# Poole–Frenkel emission in three dimensions: a wrong attempt and its repair

## The problem and its premises

A defect left by a proton sits in the depleted buried channel of a CCD, in a field of magnitude $F$ = 5.0 × 10⁴ V/cm at a temperature $T$ = 300 K. By what factor $\Gamma=e(F)/e(0)$ does the field raise the rate $e$ at which the defect emits a trapped electron?

We write $q$ for the elementary charge and $k$ for Boltzmann's constant, and use SI units. The results hold under five premises.

1. **The centre.** The defect is a model Coulombic trap, neutral while it holds the electron and of charge $+q$ once the electron has left. The host is a uniform dielectric with $\varepsilon=\varepsilon_r\varepsilon_0$ and an assumed, temperature-independent $\varepsilon_r$ = 12. All numerical results belong to this model.
2. **The geometry.** The field is uniform. The electron is at distance $r$ from the centre, and the polar angle $\theta$ is measured from the direction of the force that the field exerts on it. Rays with $\theta<\pi/2$ are called downhill, and rays with $\theta>\pi/2$ uphill.
3. **The energy.** The zero of energy is the conduction-band edge at the defect site, with the Coulomb term left out. The bound level is not shifted by the field and lies below every barrier top. The potential energy of the electron is
$$U(r,\theta)=-\frac{q^2}{4\pi\varepsilon r}-qFr\cos\theta. \tag{1}$$
4. **The emission.** Escape is classical, along straight rays, without tunnelling. At zero field a solid angle $d\Omega$ contributes $e(0)\,d\Omega/4\pi$ to the rate. On a downhill ray the field multiplies this contribution by $\exp(\Delta E/kT)$, where $\Delta E$ is the depth below zero of the highest point of $U$ on that ray.
5. **The uphill hemisphere.** Uphill rays keep their field-free contribution. This is a premise of the model and is not deduced from Eq. (1).

## The wrong attempt

**This attempt is wrong, and so is its answer.** One of the four lines W1 to W4 is at fault; try to find it as you read.

Start on the ray $\theta=0$. The Coulomb term rises towards zero with distance while the field term falls, so the potential energy has a maximum.

> **Predict.** At what distance does the maximum lie, and does it move inwards or outwards as the field grows?

At the maximum the Coulomb attraction $q^2/(4\pi\varepsilon r^2)$ balances the force $qF$. The distance shrinks as the field grows:

$$r_0=\sqrt{\frac{q}{4\pi\varepsilon F}}. \tag{W1}$$

At $r_0$ the two terms of Eq. (1) are equal, each being $-qFr_0$. The barrier top therefore lies below zero by

$$\Delta E_0=2qFr_0=\sqrt{\frac{q^3F}{\pi\varepsilon}}. \tag{W2}$$

The Boltzmann factor for passing over this barrier grows by the one-dimensional Poole–Frenkel factor

$$\exp(g),\qquad g=\frac{\Delta E_0}{kT}=\frac{1}{kT}\sqrt{\frac{q^3F}{\pi\varepsilon}}. \tag{W3}$$

The attempt now argues that a Coulomb well is spherical, so that the same factor serves for every direction:

$$\Gamma_{\text{wrong}}=\frac{1}{4\pi}\int \exp(g)\,d\Omega=\exp(g). \tag{W4}$$

In the buried channel $r_0$ = 4.90 nm, $\Delta E_0$ = 49.0 meV and $kT$ = 25.9 meV, which give $g$ = 1.89. The **wrong answer** is that the field speeds up emission by a factor of 6.65.

## The symptom

Setting $F=0$ does not expose the fault, because $\exp(0)=1$ is the required value. A sharper test is a bound on the average that can be found without doing the angular integral.

> **Predict.** Suppose that every downhill ray were as easy as the easiest one. What is the largest $\Gamma$ that the premises would then allow?

Since $\cos\theta\le1$, Eq. (1) gives $U(r,\theta)\ge U(r,0)$ at every $r$. No ray has a lower barrier than the axis, so no downhill ray gains more than $\exp(g)$. The uphill rays fill half of the sphere and have the factor 1. Hence

$$\Gamma\le\Gamma_{\text{ceil}}=\frac{1+\exp(g)}{2}. \tag{2}$$

For every $g>0$ this ceiling is smaller than $\exp(g)$. In our channel it is 3.83, and the attempt returned 6.65. **The symptom is that a supposed average over directions equals its largest member and breaks the ceiling set by the premises.**

## The faulty line

> **Predict.** Which line claims more than was derived? Try each one on the sideways ray $\theta=\pi/2$.

Lines W1 to W3 were derived for $\theta=0$, and on that ray they are correct. **The faulty line is W4**, which uses the one-dimensional factor $\exp(g)$ for emission in every direction. The Coulomb term is spherical, but the barrier is set by the sum of both terms in Eq. (1), and that sum depends on $\theta$.

On the sideways ray the field term vanishes, so the barrier is not lowered at all. Line W4 nevertheless treats an electron of energy $-\Delta E_0$ as able to escape there. Setting $-q^2/(4\pi\varepsilon r)=-\Delta E_0$ shows that this electron turns back at $r=r_0/2$, or 2.45 nm from the centre. On an uphill ray both terms of Eq. (1) increase with $r$, so there is no maximum for the field to lower.

## The mended derivation

### Step 1: find the barrier on each downhill ray

> **Predict.** Does the lowering vary as $\cos\theta$, as $\cos^2\theta$ or as $\sqrt{\cos\theta}$?

Along a fixed ray, Eq. (1) is the axial problem with $F$ replaced by its projection $F\cos\theta$. Making that replacement in W1 and W2 gives the position and the depth of the barrier top:

$$r_m(\theta)=\frac{r_0}{\sqrt{\cos\theta}},\qquad \Delta E(\theta)=\Delta E_0\sqrt{\cos\theta}. \tag{3}$$

The factor for a downhill ray is therefore $\exp(g\sqrt{\cos\theta})$. In the buried channel it falls with angle as follows.

| $\theta$ | Lowering (meV) | Factor for the ray | Factor used in W4 |
|---|---|---|---|
| $0$ | 49.0 | 6.65 | 6.65 |
| $\pi/6$ | 45.6 | 5.83 | 6.65 |
| $\pi/3$ | 34.6 | 3.82 | 6.65 |
| $\pi/2$ | 0 | 1 | 6.65 |

### Step 2: add the rates

> **Predict.** Should you average the barrier and then exponentiate, or exponentiate and then average?

By premise 4 the rays contribute additively to the rate, so the exponentials are averaged. Integration over the azimuth turns $d\Omega/4\pi$ into $\tfrac12\sin\theta\,d\theta$. The line that replaces W4 is

$$\Gamma=\frac12\int_0^{\pi/2}\exp\!\left(g\sqrt{\cos\theta}\right)\sin\theta\,d\theta+\frac12\int_{\pi/2}^{\pi}\sin\theta\,d\theta. \tag{4}$$

The second term is the uphill hemisphere, and it equals $1/2$.

### Step 3: do the integral

> **Predict.** Which substitution makes the exponent linear, and what becomes of the factor $1/2$ in front?

Put $s=\sqrt{\cos\theta}$, so that $\sin\theta\,d\theta=-2s\,ds$. The factor 2 cancels the $1/2$, and the minus sign reverses the limits:

$$\Gamma=\frac12+\int_0^1 s\exp(gs)\,ds. \tag{5}$$

Integration by parts gives the antiderivative $(gs-1)\exp(gs)/g^2$. Its value is $(g-1)\exp(g)/g^2$ at $s=1$ and $-1/g^2$ at $s=0$. The mended result is

$$\boxed{\;\frac{e(F)}{e(0)}=\frac12+\frac{1+(g-1)\exp(g)}{g^2},\qquad g=\frac{1}{kT}\sqrt{\frac{q^3F}{\pi\varepsilon}}\;} \tag{6}$$

For the buried channel it gives $\Gamma$ = 2.44, which lies below the ceiling of 3.83.

### Step 4: check both limits

> **Predict.** Equation (6) has $g^2$ in a denominator. Does it diverge as the field vanishes?

Expanding the exponential in Eq. (5) and integrating term by term gives

$$\Gamma=\frac12+\sum_{n=0}^{\infty}\frac{g^n}{n!\,(n+2)}=1+\frac g3+\frac{g^2}{8}+\dots \tag{7}$$

Thus $\Gamma\to1$ at zero field. The wrong result expands as $1+g+\dots$, so in the weak-field limit it overstates the increase $\Gamma-1$ by a factor of 3.

> **Predict.** At large $g$ the rays near the axis carry most of the emission. Does that restore $\Gamma=\exp(g)$?

It does not: the leading term of Eq. (6) at large $g$ is $\exp(g)/g$. The extra $1/g$ is the effective fraction of the sphere that shares the axial barrier. Near the axis $\sqrt{\cos\theta}=1-\theta^2/4+\dots$, so the factor for a ray is $\exp(g)\exp(-g\theta^2/4)$ to leading order, and the fraction is

$$\frac12\int_0^\infty\theta\exp\!\left(-\frac{g\theta^2}{4}\right)d\theta=\frac1g.$$

## The size of the error

### The emission rate

Define the error factor $\rho=\exp(g)/\Gamma$. At the given field and temperature, the wrong factor of 6.65 stands against the correct 2.44. **The attempt overstates the emission rate by a factor $\rho$ = 2.73.**

The ceiling splits this error into two factors. Enhancing the uphill hemisphere contributes $\exp(g)/\Gamma_{\text{ceil}}$ = 1.74. Giving every downhill ray the axial barrier contributes $\Gamma_{\text{ceil}}/\Gamma$ = 1.57.

The wrong factor $\exp(g)$ lies above the ceiling at every field and the correct $\Gamma$ lies below it, although all three tend to 1 as the field vanishes. They are plotted against $F$ at $T$ = 300 K and $\varepsilon_r$ = 12, with the field of the buried channel marked. On the logarithmic scale the two gaps between the curves represent the two factors of the error, which together make up $\rho$, and both widen as the field grows.

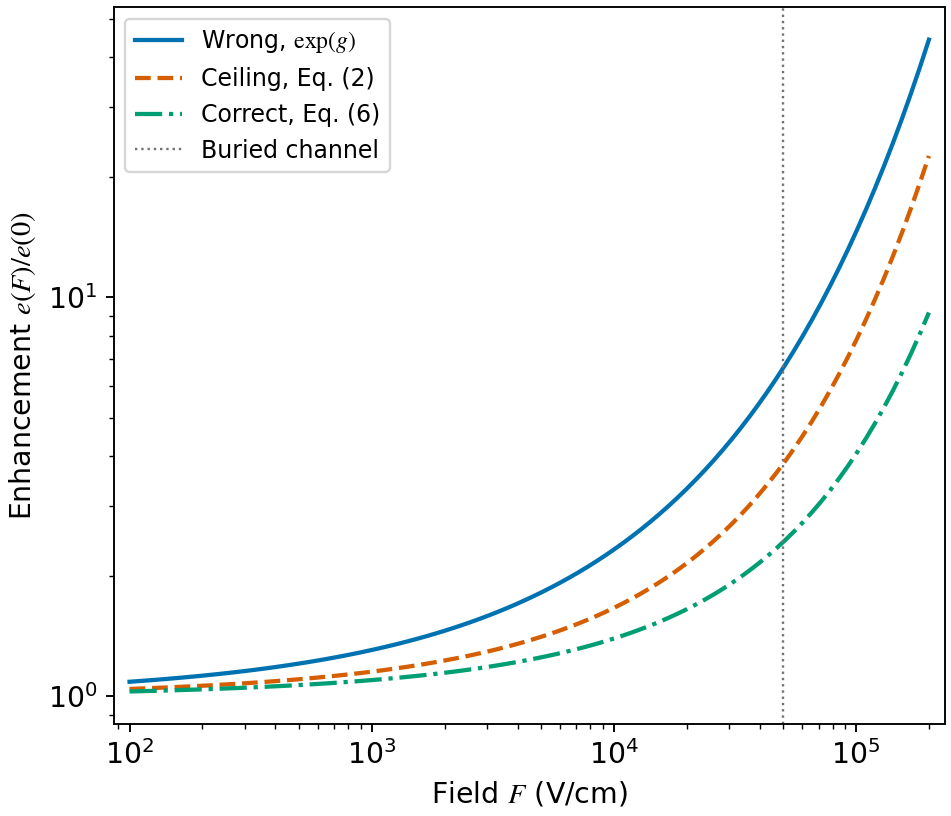

> **Predict.** If the CCD is cooled at fixed field, does the error factor grow or shrink?

Differentiating Eq. (5) with respect to $g$ gives

$$\Gamma'=\int_0^1s^2\exp(gs)\,ds=\frac{(g^2-2g+2)\exp(g)-2}{g^3}. \tag{8}$$

Because $s^2\le s$ on the interval, $0<\Gamma'<\Gamma$. It follows that $d\ln\rho/dg=1-\Gamma'/\Gamma$ is positive. Since $g$ is proportional to $\sqrt F/T$, the error factor grows on cooling and on raising the field. At the given field the values are:

| $T$ (K) | $g$ | Wrong, $\exp(g)$ | Correct, $\Gamma$ | Error factor $\rho$ |
|---|---|---|---|---|
| 300 | 1.89 | 6.65 | 2.44 | 2.73 |
| 250 | 2.27 | 9.72 | 3.09 | 3.15 |
| 200 | 2.84 | 17.2 | 4.54 | 3.78 |

### The activation energy

Define the activation energy of emission as $E_a=-\partial\ln e/\partial(1/kT)$ at fixed field.

> **Predict.** Does the field reduce $E_a$ by the full $\Delta E_0$?

Use $\ln e(F)=\ln e(0)+\ln\Gamma$ and $g=\Delta E_0/kT$. The chain rule gives

$$E_a(0)-E_a(F)=\Delta E_0\,\frac{\Gamma'}{\Gamma}. \tag{9}$$

This is less than $\Delta E_0$, because $\Gamma'<\Gamma$. At 300 K the reduction is 29.5 meV, whereas line W4 gives the full 49.0 meV.

### The dark signal of the pixel

To generate charge repeatedly, the defect must emit an electron and then refill by emitting a hole. Take capture to be absent in the depleted channel, and let the pixel collect every emitted electron. At 300 K, assume a zero-field electron emission time $\tau_{n0}=1/e(0)$ of 10 ms and a field-independent hole emission time $\tau_p$ of 1 ms.

> **Predict.** Is the dark signal overstated by the whole factor $\rho$?

One cycle yields one electron and takes, on average, the sum of the two emission times. The mean generation rate is therefore

$$D=\frac{1}{\tau_{n0}/\Gamma+\tau_p}. \tag{10}$$

The correct electron emission time $\tau_{n0}/\Gamma$ is 4.10 ms, and the wrong one is 1.50 ms. Their ratio is $\rho$, but adding the same $\tau_p$ to both moves the ratio towards 1. The model defect generates 196 electrons per second, against 90.9 at zero field. Line W4 predicts 399 electrons per second, which overstates the dark signal of this defect by a factor of 2.04.